Dear colleague,

The first calculation in this letter is wrong: it treats the libration of a polar molecule about a strong field as one-dimensional, and so halves the zero-point energy.

Take a rigid linear rotor without spin, with rotational constant B (an energy) and a fixed dipole moment μ along its axis, in a static uniform field F along z. With θ the angle between dipole and field and φ the azimuth,

H/B = Ĵ² − w cos θ,   w = μF/B.   (1)

Angular momentum is in units of ħ, so Ĵ² is minus the Laplacian on the unit sphere, with eigenvalues J(J+1). The projection M on the field is conserved. I count energies E from the field-free ground level and write ε = E/B and a = √(w/2). For a normalised eigenstate followed at fixed M, the Hellmann–Feynman theorem gives the orientation:

⟨cos θ⟩ = −dε/dw.   (2)

For your NaK setting I use a model rotor with the assumed values μ = 3 D and B/h = 3 GHz, so all numbers below are the model's. At F = 5 kV/cm it has w = 2.52.

The wrong attempt runs in three lines.

(i) At large w the axis stays near θ = 0, so −w cos θ ≈ −w + wθ²/2 = −w + a²θ².

(ii) The potential does not depend on φ, so replace Ĵ² by −d²/dθ² and let θ run over the real line, as for a pendulum swinging in a plane.

(iii) The oscillator −d²/dθ² + a²θ² has eigenvalues a(2n + 1), with n = 0, 1, 2, …

For the ground state these lines and (2) give

ε = −w + √(w/2),   ⟨cos θ⟩ = 1 − 1/(2√(2w)).   (3, wrong)

At your field this means E/h = −4.19 GHz and ⟨cos θ⟩ = 0.777, both wrong.

The symptom is that this energy lies below a floor that holds for every state of (1). Let ψ be a smooth normalised function on the sphere and e the unit vector towards increasing θ. The integral of a squared modulus cannot be negative, so

0 ≤ ∫ |∇ψ + a ψ sin θ e|² dΩ = ⟨Ĵ²⟩ + a²⟨sin²θ⟩ − 2a⟨cos θ⟩.

The last term is the cross term a ∫ sin θ (∂|ψ|²/∂θ) dΩ, integrated by parts with div(sin θ e) = 2 cos θ. Insert the resulting lower bound on ⟨Ĵ²⟩ into (1), use w = 2a², and complete the square in cos θ:

⟨H⟩/B ≥ −w + 2a − 1 + ⟨(a cos θ − a + 1)²⟩ ≥ −w + √(2w) − 1.   (4)

No small-angle expansion went into (4). The energy (3) is −w + a, which falls short of this floor by a − 1, a positive amount whenever w > 2. At your field the floor is E/h = −3.82 GHz, and (3) lies 0.37 GHz beneath it. The deficit grows with w, so the attempt gets worse in the very limit for which it was made.

The faulty line is (ii). On a function with azimuthal factor exp(iMφ),

Ĵ² = −∂²/∂θ² − cot θ ∂/∂θ + M²/sin²θ ≈ −∂²/∂θ² − (1/θ) ∂/∂θ + M²/θ²,   (5)

where the second form holds near the pole. Line (ii) drops the last two terms, although all three scale as the inverse square of the angular width. Setting M = 0 removes the third term but leaves the second. Acting on the Gaussian exp(−aθ²/2), the operator −(1/θ) ∂/∂θ returns a times that Gaussian, which is as much again as the zero-point energy in (iii). The axis can tip in two independent directions, and line (ii) has counted one.

To mend the derivation, keep line (i) and use (5). In the coordinates x = θ cos φ and y = θ sin φ, the small-angle form of (5) is minus the Laplacian of a plane, so

H/B ≈ −w + (−∂²/∂x² + a²x²) + (−∂²/∂y² + a²y²).

Each bracket has zero-point energy a. The eigenfunctions of definite M are

θ^|M| L(aθ²) exp(−aθ²/2) exp(iMφ),

where L is the associated Laguerre polynomial of degree v = 0, 1, 2, … and order |M|. Their oscillator energy is 2aN, with N = 2v + |M| + 1. With (2), the strong-field result is

ε = −w + √(2w) (2v + |M| + 1),   ⟨cos θ⟩ = 1 − N/√(2w).   (6)

Its premise is a small angular spread, ⟨θ²⟩ = N/a ≪ 1. The ground state has N = 1, and its energy lies one unit of B above the floor (4).

The next term in the energy follows from the substitution ψ = u(θ) exp(iMφ)/√(sin θ), which turns the full eigenvalue equation into

−u″ + [(M² − 1/4)/sin²θ − 1/4 − w cos θ] u = εu.

Expand 1/sin²θ = 1/θ² + 1/3 + … and carry the cosine to fourth order. Beyond the oscillator there remains the perturbation (M² − 1)/3 − wθ⁴/24. The three-term recurrence of the Laguerre polynomials gives ⟨θ⁴⟩ = (3N² − M² + 1)/w, so first-order perturbation theory yields

ε = −w + √(2w) N + (3M² − N² − 3)/8.   (7)

The new term is −1/2 for the ground state. It does not depend on w, so by (2) it leaves the orientation in (6) unchanged.

For the opposite limit, w ≪ 1, start from the free states |J, M⟩. The operator cos θ connects J to J ± 1, with matrix elements

c(J) = ⟨J+1, M| cos θ |J, M⟩ = √{[(J+1)² − M²]/[(2J+1)(2J+3)]}.

There is no first-order shift. The lower neighbour lies 2J below and the upper one 2(J+1) above, in units of B. For J ≥ 1 the second-order shift is therefore

Δε = w² [c(J−1)²/(2J) − c(J)²/(2(J+1))]
   = (w²/2) [J(J+1) − 3M²]/[J(J+1)(2J−1)(2J+3)].   (8)

The level J = 0 has no lower neighbour, and c(0)² = 1/3, so

ε = −w²/6,   ⟨cos θ⟩ = w/3.   (9)

Now for the size of the error. The slip itself, the difference between (3) and (6) for the ground state, lowers E/h by (B/h)√(w/2) = 3.37 GHz at your field. It also halves 1 − ⟨cos θ⟩.

Your field meets the premise of neither limit, since w = 2.52 and 1/a = 0.891. I therefore take the reference from a diagonalisation of (1) at M = 0, with diagonal elements J(J+1) and off-diagonal elements −w c(J). I keep the lowest 40 values of J; halving that basis changes the ground energy by less than one part in a million. The ground-state values are:

Wrong attempt (3): E/h = -4.19 GHz, ⟨cos θ⟩ = 0.777
Strong field (6): E/h = -0.82 GHz, ⟨cos θ⟩ = 0.554
Strong field (7): E/h = -2.32 GHz, ⟨cos θ⟩ = 0.554
Weak field (9): E/h = -3.17 GHz, ⟨cos θ⟩ = 0.839
Diagonalisation: E/h = -2.47 GHz, ⟨cos θ⟩ = 0.539

The wrong energy is too low by 1.72 GHz, and that of (6) is too high by 1.65 GHz. These misses are nearly equal in size, so closeness in energy at this one field would not tell you which derivation is sound. With the constant in (7), the miss drops to 0.15 GHz.

A stronger field separates them. At 50 kV/cm, where w = 25.2, the wrong energy is too low by 9.11 GHz, while (6) is too high by 1.53 GHz and (7) by 0.030 GHz.

Compared with the diagonalisation, the wrong energy (3) falls ever further behind as the field grows, dropping below the floor (4) at w = 2, while the excess of (6) tends to B/2 and that of (7) to zero. The plot shows the ground energy measured from the bottom of the potential, (E + μF)/h, against F for μ = 3 D and B/h = 3 GHz. Your field happens to lie near the point where the two derivations, (3) and (6), miss by equal amounts on opposite sides.

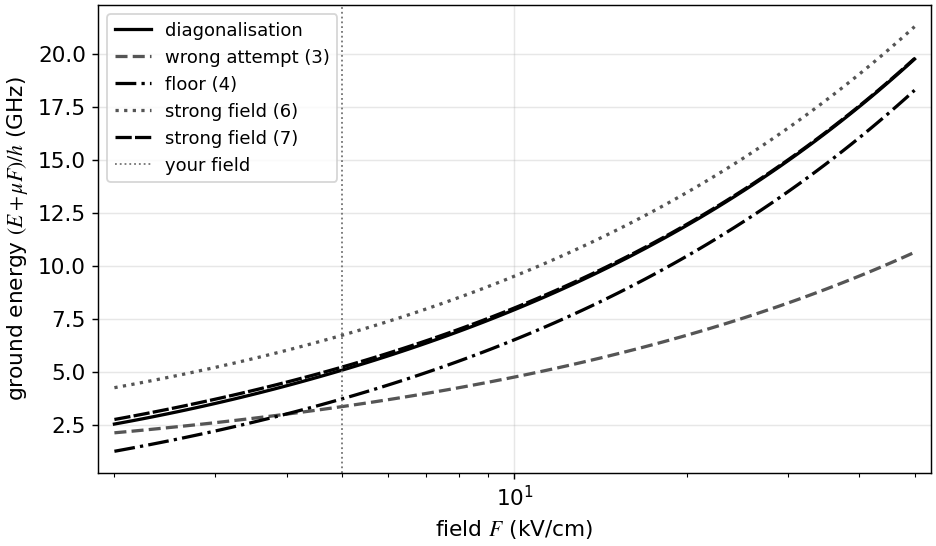

The orientation separates them already at 5 kV/cm. There the diagonalisation gives a mean dipole along the field of μ⟨cos θ⟩ = 1.62 D. The mended formula (6) gives 1.66 D, too large by 2.8 percent, and the one-dimensional attempt gives 2.33 D, too large by 44 percent.